# Turnover formula for a junction shunted by a delay line

## 1. Model and result

A Josephson junction of capacitance $C$ and critical current $I_c$ carries a bias current $I<I_c$. It is shunted by a lossless line of impedance $Z_0$ and round-trip delay $\tau$, ended by a resistor $R$ at temperature $T$; $\beta=1/k_BT$. Let $\varphi$ be the phase, $\varphi_b$ its value at the barrier top, and $q=\sqrt C\,(\hbar/2e)(\varphi-\varphi_b)$. Kirchhoff's law and the Josephson relations give

$$\ddot q+\int_{-\infty}^t\gamma(t-t')\dot q(t')\,dt'+V'(q)=\xi(t),\qquad \langle\xi(t)\xi(t')\rangle=k_BT\,\gamma(t-t').\tag{1}$$

The noise is classical and Gaussian with zero mean. A hat denotes the Laplace transform, $\tilde F(\omega)=\int F e^{-i\omega t}dt$, and $\Theta$ is the unit step. Integrals without limits run over the real line. The kernel $\gamma$ is even, and $\hat\gamma$ is the line's admittance divided by $C$:

$$\hat\gamma(s)=\frac1{Z_0C}\,\frac{1-re^{-s\tau}}{1+re^{-s\tau}},\qquad r=\frac{R-Z_0}{R+Z_0}.\tag{2}$$

Write $V=-\tfrac12\omega_b^2q^2+V_1(q)$ with $V_1=O(q^3)$. The well lies at $q<0$ and has depth $E_b$ and frequency $\omega_0$. Define

$$D(s)=s^2+s\hat\gamma(s)-\omega_b^2 .$$

For a passive shunt, $s\hat\gamma$ is a positive superposition of terms $s^2/(s^2+\omega^2)$. Hence $\operatorname{Im}D$ has the sign of $\operatorname{Im}s^2$, and $D$ rises monotonically for $s>0$. So $D$ has one zero $\lambda$ in $\operatorname{Re}s>0$, and it is real. Define $u\equiv u_{00}>0$ and an even kernel $K(t)$ by

$$u^2=\frac{2\lambda}{D'(\lambda)},\qquad \hat K(s)=\frac{s}{u^2D(s)}-\frac{s}{s^2-\lambda^2}.\tag{3}$$

The poles at $s=\lambda$ cancel, and $K(0)=u^{-2}-1$. The unperturbed unstable mode obeys

$$\ddot\rho-\lambda^2\rho=F,\qquad F=-uV_1'(u\rho),\qquad E=\tfrac12\dot\rho^2-\tfrac12\lambda^2\rho^2+V_1(u\rho).\tag{4}$$

A *loop* is an excursion from the barrier into the well and back. $F(t)$ is taken on the loop with $E=0$. The Pollak–Grabert–Hänggi escape rate is

$$k=k_{\rm eq}A(\delta),\qquad k_{\rm eq}=\frac{\omega_0}{2\pi}\frac{\lambda}{\omega_b}e^{-\beta E_b},\tag{5}$$

$$k_BT\,\delta=\frac12\iint K(t-t')F(t)F(t')\,dt\,dt',\tag{6}$$

$$\ln A=\frac1{2\pi}\int\frac{\ln\left[1-e^{-\delta(x^2+1/4)}\right]}{x^2+1/4}\,dx.\tag{7}$$

## 2. First derivation: normal modes and Wiener–Hopf factorisation

**Normal modes.** Represent line and resistor by oscillators, with the continuum limit taken last:

$$H=\tfrac12\dot q^2+V(q)+\tfrac12\sum_j\left[\dot x_j^2+\left(\omega_jx_j-\frac{c_jq}{\omega_j}\right)^2\right],\qquad \hat\gamma(s)=\sum_j\frac{c_j^2}{\omega_j^2}\frac{s}{s^2+\omega_j^2}.$$

The Hessian $W$ at the saddle has eigenvalues $-\lambda^2$ and $\lambda_m^2>0$. In its orthonormal modes, $q=u\rho+\sum_mu_my_m$. Eliminating the $x_j$ from $s^2+W$ gives

$$\det(s^2+W)=D(s)\prod_j(s^2+\omega_j^2),\qquad \frac1{D(s)}=\frac{u^2}{s^2-\lambda^2}+\sum_m\frac{u_m^2}{s^2+\lambda_m^2}.$$

The second relation is the $qq$ element of the inverse matrix. Its residue at $s=\lambda$ identifies $u$ with that of (3), and its remaining terms give

$$K(t)=\sum_m\frac{u_m^2}{u^2}\cos\lambda_mt.\tag{8}$$

At $s=0$ the determinant gives $\prod\omega_j/\prod\lambda_m=\lambda/\omega_b$. The Hessian in the well likewise has determinant $\omega_0^2\prod\omega_j^2$.

**Equilibrium flux.** Near the saddle $H$ separates, and $d\rho\,d\dot\rho=dE\,dt$. Put $\epsilon=\beta E$. Dividing by the harmonic partition function of the well gives the rate of arrivals at the barrier with energy in $dE$:

$$\frac{e^{-\beta E}dE\,\prod_m(2\pi/\beta\lambda_m)}{e^{\beta E_b}(2\pi/\beta\omega_0)\prod_j(2\pi/\beta\omega_j)}=k_{\rm eq}\,e^{-\epsilon}d\epsilon .$$

**Energy change in a loop.** The stable modes obey $\ddot y_m+\lambda_m^2y_m=-u_mV_1'(q)$. To lowest order in $u_m/u$, set $q=u\rho$; the force becomes $(u_m/u)F(t)$. An oscillator with free motion $y_m^0(t)$ then gains the energy

$$\frac{u_m^2}{2u^2}|\tilde F(\lambda_m)|^2+\frac{u_m}{u}\int F\,\dot y_m^0\,dt .$$

Take the modes to be thermal before each loop: independent, Gaussian, with $\langle\dot y_m^0(t)\dot y_m^0(t')\rangle=k_BT\cos\lambda_m(t-t')$. By (8) the first terms sum to $k_BT\delta$ of (6). The second terms sum to a Gaussian variable of zero mean and variance $k_BT\iint KFF=2(k_BT)^2\delta$. Since $H$ is conserved and separates at both ends of the loop, $E$ loses what the stable modes gain. The change $x$ of $\epsilon$ has the density

$$P(x)=\frac{e^{-(x+\delta)^2/4\delta}}{\sqrt{4\pi\delta}}.\tag{9}$$

**Steady state.** Let $k_{\rm eq}f(\epsilon)\,d\epsilon$ be the actual rate of arrivals. Those with $\epsilon>0$ escape, and those with $\epsilon<0$ make another loop. The deep well is in equilibrium. Thus

$$f(\epsilon)=\int_{-\infty}^0P(\epsilon-\epsilon')f(\epsilon')\,d\epsilon',\qquad f\simeq e^{-\epsilon}\ \ (\epsilon\to-\infty),\qquad A=\int_0^\infty f\,d\epsilon .$$

Define $N_\pm(z)=\int\Theta(\pm\epsilon)f(\epsilon)e^{(iz+1/2)\epsilon}d\epsilon$. The same transform of $P$ is $e^{-\delta(z^2+1/4)}$, so

$$N_++GN_-=0,\qquad G(z)=1-e^{-\delta(z^2+1/4)}.$$

$N_-$ is analytic for $\operatorname{Im}z<-\tfrac12$. The boundary condition gives it the pole $1/(iz-\tfrac12)$ at $z=-i/2$. In the strip $|\operatorname{Im}z|\le\tfrac12$ the zeros of $G$ are $\pm i/2$. Cauchy's formula gives $G=G_+G_-$ with

$$\ln G_\pm(z)=\pm\frac1{2\pi i}\int\frac{\ln G(x)}{x-z}\,dx\qquad(\pm\operatorname{Im}z>0).$$

By continuation, $G_\pm$ is analytic and free of zeros for $\pm\operatorname{Im}z>-\tfrac12$, and it tends to 1 at infinity there. The two sides of $N_+/G_+=-G_-N_-$ therefore define one function that vanishes at infinity and has a single pole, at $-i/2$. Liouville's theorem fixes it:

$$N_+(z)=\frac{G_+(z)\,G_-(-i/2)}{\tfrac12-iz}.$$

Hence $A=N_+(i/2)=G_+(i/2)\,G_-(-i/2)$. Since $G$ is even, each factor has the logarithm $(4\pi)^{-1}\int\ln G(x)\,dx/(x^2+\tfrac14)$. This is (7).

## 3. Second derivation: Langevin response and a random walk

**Equilibrium flux.** For an equilibrium ensemble, take (1) with the memory starting at $t=0$ and with $\xi$ independent of the initial position and velocity. Start at $q=0$ with Maxwellian velocity $v$, and drop $V_1$. Then $\hat q=(v+\hat\xi)/D$. The trajectory ends outside the well if the amplitude of $e^{\lambda t}$ is positive, that is, if $b=v+\hat\xi(\lambda)>0$. The noise correlation gives $\langle\hat\xi(\lambda)^2\rangle=k_BT\hat\gamma(\lambda)/\lambda$. With $D(\lambda)=0$,

$$\langle vb\rangle=k_BT,\qquad\langle b^2\rangle=k_BT\left[1+\frac{\hat\gamma(\lambda)}\lambda\right]=k_BT\frac{\omega_b^2}{\lambda^2}.$$

In the flux $\langle v\Theta(b)\rangle$ recrossings cancel, and each passage from the well to the outside counts once. For jointly Gaussian variables,

$$\langle v\Theta(b)\rangle=\frac{\langle vb\rangle}{\sqrt{2\pi\langle b^2\rangle}}=\frac\lambda{\omega_b}\sqrt{\frac{k_BT}{2\pi}}.$$

Multiplying by the equilibrium density at $q=0$, which is $\omega_0e^{-\beta E_b}/\sqrt{2\pi k_BT}$, gives $k_{\rm eq}$.

**Splitting the response.** Treat $-V_1'(q)$ as a force on the linear system. By (3) its response function is

$$\frac1{D(s)}=\frac{u^2}{s^2-\lambda^2}+\frac{u^2\hat K(s)}{s}.$$

Accordingly $q=u\rho+\sigma$, with the growing solution contained in $\rho$:

$$\ddot\rho-\lambda^2\rho=-uV_1'(q),\qquad\dot\sigma=\dot\eta-u^2\int_{-\infty}^tK(t-t')V_1'(q(t'))\,dt'.$$

Here $\tilde\eta=\tilde\xi/D(i\omega)$ is the stationary solution of the linear equation. The spectral density of $\xi$ is $2k_BT\operatorname{Re}\hat\gamma(i\omega)$, and (3) gives

$$\operatorname{Re}\hat K(i\omega)=\frac{\omega^2\operatorname{Re}\hat\gamma(i\omega)}{u^2|D(i\omega)|^2}.\tag{10}$$

So $\dot\eta$ has the spectral density $2k_BTu^2\operatorname{Re}\hat K(i\omega)$, and $\langle\dot\eta(t)\dot\eta(t')\rangle=k_BTu^2K(t-t')$.

**Work on the unstable mode.** To first order in $\sigma$, the energy in (4) changes at the rate

$$\dot E=u\dot\rho\,[V_1'(u\rho)-V_1'(u\rho+\sigma)]=\sigma\dot F/u .$$

Integrate by parts over the zero-energy loop, at whose ends $F$ vanishes. Drop the response left by earlier loops:

$$\Delta E=-\iint_{t>t'}F(t)K(t-t')F(t')\,dt\,dt'-\frac1u\int F\dot\eta\,dt .$$

Let each loop sample $\eta$ independently from its stationary distribution. Then $\beta\Delta E$ is Gaussian with mean $-\delta$ and variance $2\delta$, with $\delta$ given by (6). Its density is (9), which satisfies

$$e^xP(x)=P(-x).\tag{11}$$

**Counting histories.** Equation (11) is detailed balance for the weight $e^{-\epsilon}$. Equilibrium passages are the arrivals with $\epsilon>0$, so their rate is $k_{\rm eq}e^{-\epsilon}d\epsilon$. By detailed balance, the energies at earlier arrivals are $\epsilon+S_n$, where $S_n$ is a sum of $n$ independent steps drawn from $P$.

A history with an earlier positive energy entered from outside and is absent from the escape problem. With $M=\max_{n\ge1}S_n$, the surviving fraction is

$$A=\operatorname{Prob}(\epsilon+M<0)=p-\langle e^M\Theta(-M)\rangle,\qquad p=\operatorname{Prob}(M<0).$$

Split the last average according to the step $n$ at which the maximum is reached.

1. After step $n$ the walk stays below $S_n$. This has probability $p$, independently of the first $n$ steps.
2. Taken in reverse order, the first $n$ steps form a walk that is positive up to step $n-1$ and negative at step $n$.
3. By (11), the weight $e^{S_n}$ reverses the drift of these steps.

The sum over $n$ is therefore $p$ times the probability that the walk with upward drift ever turns negative. By reflection that probability is $1-p$. Hence

$$A=p-p(1-p)=p^2 .$$

For independent, identically distributed steps with a continuous distribution, the Sparre Andersen theorem gives $\ln p=-\sum_{n\ge1}\operatorname{Prob}(S_n>0)/n$. Here $S_n$ is Gaussian with mean $-n\delta$ and variance $2n\delta$, so

$$\ln A=-\sum_{n=1}^\infty\frac1n\operatorname{erfc}\frac{\sqrt{n\delta}}2.\tag{12}$$

Insert $\operatorname{erfc}(\sqrt{n\delta}/2)=(2\pi)^{-1}\int e^{-n\delta(x^2+1/4)}dx/(x^2+\tfrac14)$ and sum the logarithmic series. The result is (7).

## 4. What each route assumes

**Both routes**

- The motion is classical and $\beta E_b\gg1$. The population sits in the harmonic part of the well, and arrivals are counted where $V_1$ is dropped.
- The zero-energy loop exists and stands for every loop. Its coupling to the remaining motion is taken to lowest order in $K(0)$, while $\lambda$ and $u$ are not expanded.
- Successive loops have independent energy changes.
- A trajectory that crosses with $E>0$ does not return.

**First route**

- The shunt is a set of harmonic oscillators coupled linearly to $q$.
- The stable modes are thermal before each loop. The mean loss follows from energy conservation and the variance from equipartition.
- Equilibrium deep in the well enters as a boundary condition, and $N_\pm$ vanish at infinity in their half-planes.

**Second route**

- No Hamiltonian is used. The inputs are (1), a passive admittance, Gaussian noise obeying the fluctuation–dissipation relation, and the equilibrium initial condition.
- Each loop starts with $\sigma$ equal to the stationary noise $\eta$. The mean loss follows from the response and the variance from the noise spectrum.
- Equilibrium enters through detailed balance. The step $A=p^2$ uses independence and (11); the Gaussian form of $P$ enters in (12).

## 5. Evaluation for the junction

Take as the model potential the expansion of $-(\hbar I_c/2e)(\cos\varphi+\varphi I/I_c)$ to third order about $\varphi=\pi/2$. With $a=\sqrt{2(1-I/I_c)}$,

$$\omega_0^2=\omega_b^2=\frac{2eI_ca}{\hbar C},\qquad E_b=\frac{\hbar I_ca^3}{3e},\qquad V_1=-\frac{\omega_b^2q^3}{3q_0},\qquad q_0^2=\frac{6E_b}{\omega_b^2}.$$

The zero-energy solution of (4) and the transform of its force are

$$\rho=-\frac{\rho_0}{\cosh^2(\lambda t/2)},\qquad\rho_0=\frac{3\lambda^2q_0}{2u^3\omega_b^2},\qquad\tilde F=\frac{4\pi\rho_0\,\omega(\omega^2+\lambda^2)}{\lambda^2\sinh(\pi\omega/\lambda)}.$$

In frequency, (6) reads $k_BT\delta=\pi^{-1}\int_0^\infty\operatorname{Re}\hat K(i\omega)\,|\tilde F|^2d\omega$. With (10) and (2),

$$\delta=\frac{216\pi\,\beta E_b}{u^8\omega_b^6}\int_0^\infty\frac{\omega^4(\omega^2+\lambda^2)^2\operatorname{Re}\hat\gamma(i\omega)}{|D(i\omega)|^2\sinh^2(\pi\omega/\lambda)}\,d\omega,\qquad\operatorname{Re}\hat\gamma(i\omega)=\frac{(1-r^2)/Z_0C}{1+r^2+2r\cos\omega\tau}.\tag{13}$$

For $\delta\to\infty$, (12) gives $A\to1$ and $k\to k_{\rm eq}$. For $\delta\to0$, (7) gives $A\simeq\delta$, because $\int\ln(x^2+\tfrac14)\,dx/(x^2+\tfrac14)=0$. For $\tau=0$ and weak damping, (13) reduces to $\delta=36\beta E_b/(5\omega_0RC)$.

Consider a model junction with assumed values $I_c$ = 0.1 mA, $C$ = 40 pF, $I/I_c$ = 0.95 and $r$ = 0.5, and with the assumed $Z_0$ and $\tau$ of the table. At $T$ = 2.5 K it has $\omega_0$ = 4.90 × 10¹⁰ s⁻¹ and $\beta E_b$ = 20.1. The transition-state rate $k_{\rm TST}=(\omega_0/2\pi)e^{-\beta E_b}$ is 14.5 s⁻¹.

| $Z_0$ (Ω) | $\tau$ (ps) | $K(0)$ | $\lambda/\omega_b$ | $\delta$ | $A$ | $k/k_{\rm TST}$ |
|---|---|---|---|---|---|---|
| 500 | 80 | 5.4 × 10⁻⁴ | 1.000 | 0.198 | 0.138 | 0.137 |
| 50 | 80 | 0.0054 | 0.995 | 1.95 | 0.634 | 0.631 |
| 7 | 80 | 0.040 | 0.965 | 12.5 | 0.988 | 0.953 |
| 3 | 80 | 0.099 | 0.921 | 24.7 | 1.000 | 0.920 |
| 50 | 40 | 0.0057 | 0.996 | 1.09 | 0.467 | 0.465 |
| 50 | 0 | 0.0017 | 0.998 | 0.489 | 0.276 | 0.275 |

The first four rows show the turnover: as $Z_0$ is lowered, the model's rate first rises with $A$ and then falls with $\lambda$. At $Z_0$ = 50 Ω, raising the delay from zero to 80 ps changes $\lambda$ by less than one percent but multiplies the rate by 2.29, through the energy loss $\delta$.

The loss $\delta$ enters the rate only through the factor $A$ of (7), which is plotted with its limits $A\simeq\delta$ and $A\to1$ and with the six rows of the table as points, all at $T$ = 2.5 K and $r$ = 0.5. The rows with $Z_0$ = 500 Ω and 50 Ω lie where $A$ still rises with $\delta$, below both limits, so a change in the loss changes the rate. The rows with $Z_0$ = 7 Ω and 3 Ω lie on the plateau, where $k\simeq k_{\rm eq}$ and the shunt acts on the rate through $\lambda$.

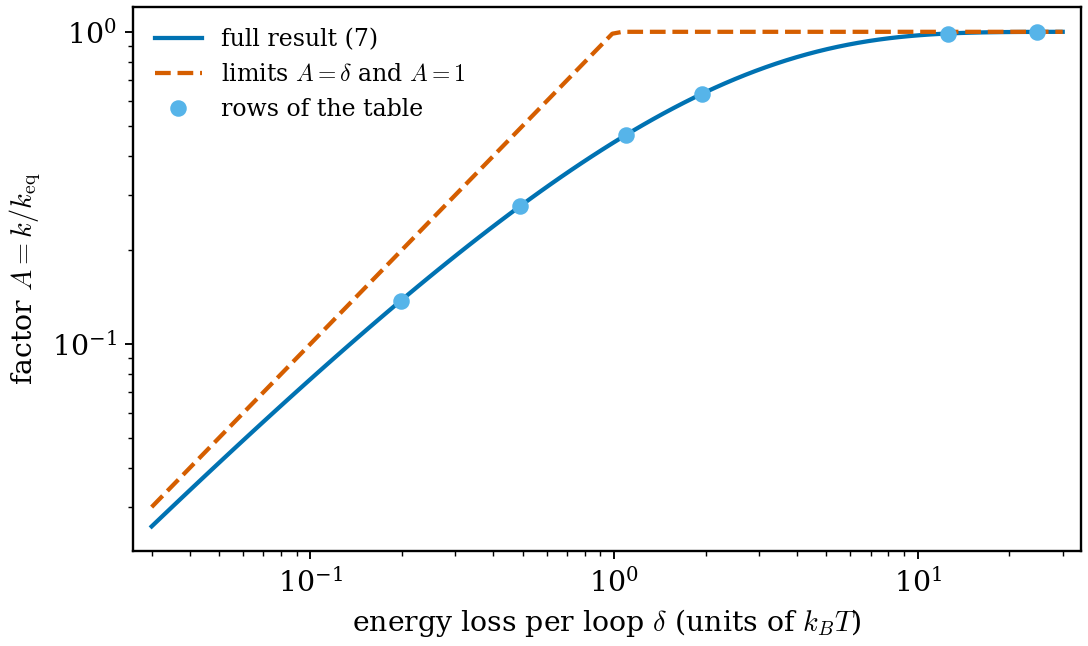

